Lecturer: Take a model of a molecule of the process gas CO₂: three point masses O–C–O, assumed to lie on a straight line in equilibrium. The masses are given as M_O = 16 amu and M_C = 12 amu. The bond length has the assumed value d = 1.2 Å. When the molecule bends away from the straight line by δ radians, its energy rises by kδ²/2, with the assumed constant k = 5 eV. We keep the kinetic and potential energies to second order in the transverse displacements, and we leave out stretching, translation and end-over-end rotation. Energies are measured from the minimum of the potential, and every number that follows belongs to this model. There are four tasks.

(a) Reduce the bending motion to an isotropic oscillator in two dimensions, and find its mass μ, its angular frequency ω and its quantum ħω.

(b) Derive its levels from the radial WKB condition with the Langer term, and obtain the spectrum of the three-dimensional oscillator from the same calculation.

(c) List the four lowest bending levels with their degeneracies. For the state with one radial node and one unit of angular momentum about the molecular axis, find the turning points, the bending angles there and the radial action.

(d) Compare the levels with the eigenvalues of the Schrödinger equation, and with what WKB gives without the Langer term.

Student: I object to (a) already. There is one bond angle, so I count one bending coordinate. Where does a second dimension come from?

Lecturer: The angle δ says how far the molecule is bent, and a second coordinate says in which plane. Put the equilibrium axis along z, so that each transverse displacement is a vector with two components. With end-over-end rotation left out, the line joining the oxygen atoms stays parallel to z, and both have the same displacement s_O. The carbon atom has the displacement s_C. The centre of mass stays at rest if 2M_O s_O + M_C s_C = 0. Define the relative vector s = s_C − s_O, with length r and azimuth φ, and write M = 2M_O + M_C. Then

s_C = (2M_O/M) s,  s_O = −(M_C/M) s.

Adding the kinetic energies of the three atoms gives μ|ṡ|²/2, with

μ = 2M_O (M_C/M)² + M_C (2M_O/M)² = 2M_O M_C/M.

Each bond tilts by r/d to first order, and the two tilt in opposite senses, so δ = 2r/d. The potential energy becomes

V = 2kr²/d² = μω²r²/2,  ω = √(K/μ),  K = 4k/d².  (1)

It does not depend on φ, so the bends in two perpendicular planes have the same frequency. That is the degeneracy of the mode.

Student: But k is an energy, and a spring constant should be a force per length.

Lecturer: The spring constant is K, and the division by d² supplies its unit:

K = 4 × 8.01 × 10⁻¹⁹ J/(1.20 × 10⁻¹⁰ m)² = 223 N/m,

μ = 8.73 amu = 1.45 × 10⁻²⁶ kg,

ω = √(223 N/m ÷ 1.45 × 10⁻²⁶ kg) = 1.24 × 10¹⁴ s⁻¹.

The quantum is ħω = 81.6 meV, which corresponds to the wavenumber ħω/(hc) = 657.8 cm⁻¹. The oscillator length is b = √(ħ/(μω)) = 0.0766 Å. That completes (a).

Student: For (b) you want two and three dimensions from one calculation. Their Laplacians differ, and so do their angular momenta.

Lecturer: Both differences fit into one parameter. In two dimensions write ψ = R(r) exp(imφ), where m is any integer and ħm is the angular momentum about the axis. In three dimensions write ψ as R(r) times a spherical harmonic of degree l = 0, 1, 2, … In D dimensions, with D = 2 or 3, the radial equation is

−(ħ²/(2μ)) [d²R/dr² + ((D − 1)/r) dR/dr − ΛR/r²] + VR = ER,

where Λ = m² for D = 2 and Λ = l(l + 1) for D = 3. The substitution u = r^((D−1)/2) R removes the first derivative and replaces Λ by Λ + (D − 1)(D − 3)/4. This is m² − 1/4 in two dimensions and l(l + 1) = (l + 1/2)² − 1/4 in three. So define

λ = |m| for D = 2,  λ = l + 1/2 for D = 3.

With ρ = r/b and ε = E/(ħω), and with primes for derivatives with respect to a function's own argument, both problems read

u″ + [2ε − ρ² − (λ² − 1/4)/ρ²] u = 0.  (2)

Near the origin one solution behaves as ρ^(1/2+λ). The other behaves as ρ^(1/2−λ), or as √ρ ln ρ when λ = 0, and it makes R unbounded. We require ψ to be bounded and normalisable, which selects the first.

Student: Equation (2) is a one-dimensional Schrödinger equation. Why can't I apply WKB to it as it stands?

Lecturer: Look at which equation the WKB functions solve. For y″ + Qy = 0 they are

y = |Q|^(−1/4) exp(±∫√(−Q) dρ),

oscillating where Q > 0 and growing or decaying where Q < 0. Differentiating twice shows that they satisfy

y″ + (Q − Δ) y = 0,  Δ = |Q|^(1/4) (|Q|^(−1/4))″.  (3)

The premise of the method is therefore |Δ| ≪ |Q|. Near the origin the bracket in (2) behaves as Q = −a/ρ², with a = λ² − 1/4; take a > 0 for now. Then |Q|^(−1/4) is proportional to √ρ, and Δ = −1/(4ρ²). The ratio Δ/Q tends to the constant 1/(4a), which is 1/3 for |m| = 1, however deep into the forbidden region you go. As a consequence, the WKB function that decays toward the origin behaves as ρ^(1/2+√a), whereas the solution we require behaves as ρ^(1/2+λ).

Student: So you will replace a by λ² by hand to repair the exponent. That looks like fitting the method to the answer.

Lecturer: The replacement follows from a change of variable that makes no use of the spectrum. Put

ρ = exp(x),  u = exp(x/2) w(x).

The origin moves to x = −∞, and the second derivative becomes

d²u/dρ² = exp(−3x/2) (w″ − w/4).

Insert this in (2) and multiply by exp(3x/2). The term −w/4 cancels the +w/4 that comes from the centrifugal term, and what remains is

w″ + Q(x) w = 0,  Q(x) = 2ε exp(2x) − exp(4x) − λ².  (4)

Let λ > 0. As x → −∞, Q tends to the constant −λ² and its derivatives tend to zero, so Δ/Q → 0. The decaying WKB function behaves as exp(λx), which means that u behaves as ρ^(1/2+λ). This is the required power.

Student: Equations (2) and (4) are equivalent. How can the same approximation give two different answers?

Lecturer: The term Δ is built from derivatives with respect to the chosen variable, so dropping it in x is a different step from dropping it in ρ. To see the difference, transform the phase integral of (4) back, using dx = dρ/ρ:

∫√Q dx = ∫√(2ε − ρ² − λ²/ρ²) dρ = (1/ħ) ∫p dr,

p(r) = √(2μE − μ²ω²r² − ħ²λ²/r²).  (5)

Compared with (2), the effective potential has gained ħ²/(8μr²). That is the Langer term. It turns l(l + 1) into (l + 1/2)² in three dimensions, and m² − 1/4 into m² in two.

Student: I still need a quantisation condition, and I want to see where its 1/2 comes from.

Lecturer: For ε > λ > 0 the function Q(x) has two simple zeros, x₁ < x₂, and is positive between them. Use the Airy connection formula for a simple turning point: the solution that decays on the forbidden side continues on the allowed side as Q^(−1/4) cos(Φ − π/4), where Φ is the integral of √Q over the interval between the turning point and the point considered. Apply it once from x₁ and once from x₂. The arguments of the two cosines add up to I − π/2, where I is the integral of √Q from x₁ to x₂. The two expressions describe the same function, up to a constant factor, if that sum is a multiple of π. Hence the radial action S, the integral of p from the inner turning point r₁ to the outer one r₂, obeys

S = ħI = πħ(nᵣ + 1/2),  nᵣ = 0, 1, 2, …  (6)

Each turning point contributes π/4 to the phase, and together they give the 1/2. The integer nᵣ counts the radial nodes. By our convention S covers one passage from r₁ to r₂, so the action around a full radial cycle is 2S.

Student: The integrand has both ρ² and 1/ρ² under the root. Can that be done in closed form?

Lecturer: Put t = ρ², so that dρ/ρ = dt/(2t). Then

I = (1/2) ∫ √P dt/t,  P = 2εt − t² − λ² = (t₂ − t)(t − t₁),

where the integral runs between the roots

t₁ = ε − g,  t₂ = ε + g,  g = √(ε² − λ²).  (7)

They satisfy t₁ + t₂ = 2ε and t₁t₂ = λ². Write √P/t as (2ε − t − λ²/t)/√P and substitute t = ε − g cos θ, with θ running from 0 to π. Then √P = g sin θ and dt/√P = dθ, so

I = (1/2) ∫ [ε + g cos θ − λ²/(ε − g cos θ)] dθ.

The first term in the bracket integrates to πε and the second to zero. For the third, the substitution η = tan(θ/2) gives

∫ dθ/(ε − g cos θ) = ∫ 2 dη/(t₁ + t₂η²) = π/√(t₁t₂) = π/λ,

with η running from 0 to ∞. Therefore I = (π/2)(ε − λ), or, with the units restored,

S = (π/2)(E/ω − ħλ).  (8)

Equating (8) and (6) gives ε − λ = 2nᵣ + 1, that is,

E = ħω(2nᵣ + λ + 1).  (9)

Inserting the two meanings of λ, we have

E = ħω(2nᵣ + l + 3/2) in three dimensions,  (10)

E = ħω(2nᵣ + |m| + 1) in two dimensions.  (11)

Student: The molecule lives in three dimensions. Why shouldn't I use (10) for it?

Lecturer: D counts the coordinates of the oscillator, and the bending vector s has two. Its lowest energy is ħω/2 for each of them, ħω in all. Putting |m| + 1/2 in place of λ would raise every level by ħω/2 = 40.8 meV, the zero-point energy of a third bending coordinate that the model does not have.

Student: Then I have a real objection to (11). You assumed λ > 0, and the ground state has m = 0. There the centrifugal term in (5) vanishes and there is no inner turning point, so you have no right to the inner π/4.

Lecturer: The Airy formula does not apply at that end, so m = 0 needs its own argument. Put κ = √(2ε). Where ρ ≪ κ, the term ρ² in (2) can be dropped beside κ², which leaves

u″ + [κ² + 1/(4ρ²)] u = 0.

The solution with bounded R is u = √ρ J₀(κρ). For κρ ≫ 1 the asymptotic form of the Bessel function makes it proportional to cos(κρ − π/4). Now the phase integral of (5) with λ = 0, taken from the origin to ρ, is κρ − ρ³/(6κ) + …, so the Bessel and WKB forms overlap where 1/κ ≪ ρ ≪ κ^(1/3). That range exists for large ε. In it the solution has the form cos(Φ − π/4), with Φ measured from the origin. The origin thus supplies the same π/4 as a simple turning point, and (6) holds with r₁ = 0. The integral is then the area of a quarter circle of radius κ:

I = ∫√(κ² − ρ²) dρ = πκ²/4 = πε/2.

This is (8) at λ = 0, so (11) covers m = 0 as well. That completes (b).

Student: For (c), two perpendicular oscillators should give ħω(n₁ + n₂ + 1), with n₁ and n₂ non-negative integers. Does (11) give the same number of states at each energy?

Lecturer: Define v = 2nᵣ + |m|, so that E = ħω(v + 1). At fixed v, lowering nᵣ by one raises |m| by two, and m takes the values −v, −v + 2, …, v. These are v + 1 states. Your condition n₁ + n₂ = v also has v + 1 solutions. With the states labelled (nᵣ, m), the four lowest levels of the model are:

v = 0: state (0, 0); degeneracy 1; E = 81.6 meV; E/(hc) = 657.8 cm⁻¹.

v = 1: states (0, ±1); degeneracy 2; E = 163.1 meV; E/(hc) = 1316 cm⁻¹.

v = 2: states (1, 0) and (0, ±2); degeneracy 3; E = 244.7 meV; E/(hc) = 1974 cm⁻¹.

v = 3: states (1, ±1) and (0, ±3); degeneracy 4; E = 326.3 meV; E/(hc) = 2631 cm⁻¹.

The state asked for has nᵣ = 1 and |m| = 1, so ε = 4 and λ = 1. Equation (7) gives t₁ = 4 − √15 and t₂ = 4 + √15. The turning points and the bending angles δ = 2r/d are

r₁ = b√t₁ = 0.0273 Å,  δ₁ = 0.0455 rad,

r₂ = b√t₂ = 0.215 Å,  δ₂ = 0.358 rad.

The energy is E = 5.23 × 10⁻²⁰ J, and (8) gives

S = (π/2)(4.22 × 10⁻³⁴ J·s − 1.05 × 10⁻³⁴ J·s) = 4.97 × 10⁻³⁴ J·s.

Integrating the momentum (5) numerically from r₁ to r₂ gives 4.97 × 10⁻³⁴ J·s. Both equal 3πħ/2, as (6) requires for nᵣ = 1.

The centrifugal barrier keeps the classical motion away from r = 0, and at fixed energy the Langer term pushes the inner turning point outward while hardly moving the outer one. The curves show, against r, the effective potential V + ħ²m²/(2μr²) of (5) for |m| = 1, the same with m² − 1/4 in place of m², and V alone. The line at E = 326.3 meV meets the first of them at r₁ = 0.0273 Å and r₂ = 0.215 Å, the limits of the action integral.

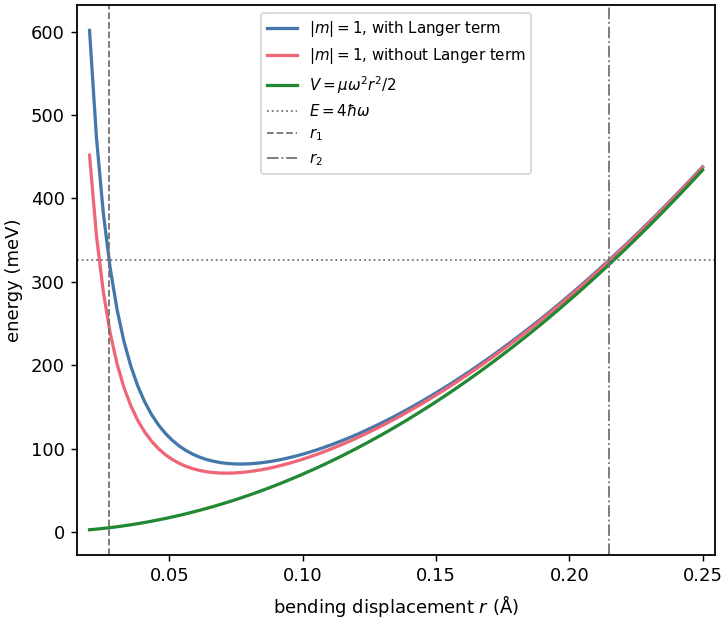

Student: With r₁ greater than zero, the classical molecule never passes through the straight configuration. How is that a vibration of frequency ω? And why does one radial quantum cost 2ħω?

Lecturer: Take two perpendicular vibrations a quarter period apart. With τ for time, let the components of s be r₂ cos ωτ and r₁ sin ωτ. The vector s then traces an ellipse with semi-axes r₂ and r₁, so the molecule stays bent while its plane turns about the axis. The energy of this motion is

μω²(r₁² + r₂²)/2 = ħω(t₁ + t₂)/2 = E,

and its angular momentum has the magnitude

μωr₁r₂ = ħ√(t₁t₂) = ħ|m|.

It is therefore the orbit that we quantised. In one trip around the ellipse, r passes through its maximum twice. The radial motion has the angular frequency 2ω, and its quantum is 2ħω.

Student: I still don't trust the table. WKB needs |Δ| ≪ |Q|, and your argument for m = 0 needed large ε. The ground state has ε = 1.

Lecturer: The WKB argument by itself does not establish the low levels, so for (d) we solve (2) directly. Factor out the behaviour at the origin and at infinity by writing

u = ρ^(λ+1/2) exp(−ρ²/2) f(t),  t = ρ².

Equation (2) becomes Kummer's equation,

t f″ + (λ + 1 − t) f′ + νf = 0,  ν = (ε − λ − 1)/2.

The solution that is finite at t = 0 is a power series Σ fⱼ tʲ, whose coefficients obey

fⱼ₊₁ = fⱼ (j − ν)/[(j + 1)(j + λ + 1)].

If ν is not a non-negative integer, the series does not terminate. By the asymptotic formula for Kummer's function, f then grows as exp(t) times a power of t. This makes u grow as exp(ρ²/2) times a power of ρ, and it cannot be normalised. If ν = nᵣ is a non-negative integer, the series ends at degree nᵣ. It is then a generalised Laguerre polynomial with nᵣ positive zeros, and u is normalisable. The eigenvalues are thus ε = 2nᵣ + λ + 1 for every λ ≥ 0, which is (9). This proves that (10) and (11) are exact for the potential μω²r²/2, including the ground state.

Student: Then the WKB wavefunction must be the eigenfunction too.

Lecturer: It is not. The factor Q^(−1/4) diverges at r₁ and r₂, whereas the solution we have just found is finite there. What we have proved is the equality of the energies.

Student: And is the Langer term worth the trouble? It changes m² by a mere 1/4.

Lecturer: We can compute what leaving it out does. The evaluation of I used nothing about λ² except that it is a positive constant smaller than ε². For |m| ≥ 1 we may therefore replace it by m² − 1/4, and (6) gives the uncorrected levels

Ẽ = ħω[2nᵣ + 1 + √(m² − 1/4)].

They lie below (11) by ħω[|m| − √(m² − 1/4)], an amount that depends on |m| and not on nᵣ. For the level v = 3, whose energy is 326.3 meV, the results are:

States (1, ±1): Ẽ = 315.3 meV, too low by 10.9 meV.

States (0, ±3): Ẽ = 322.8 meV, too low by 3.4 meV.

The uncorrected method splits this fourfold level by 7.5 meV, although the Schrödinger equation of the model gives all four states the same energy. For m = 0 the uncorrected integrand is √(2ε − ρ² + 1/(4ρ²)), which behaves as 1/(2ρ) near the origin. Its integral diverges logarithmically, so (6) gives no level at all.

With the Langer term, the harmonic bending model has the levels E = (v + 1) × 81.6 meV, each (v + 1)-fold degenerate, and they coincide with the eigenvalues of its Schrödinger equation.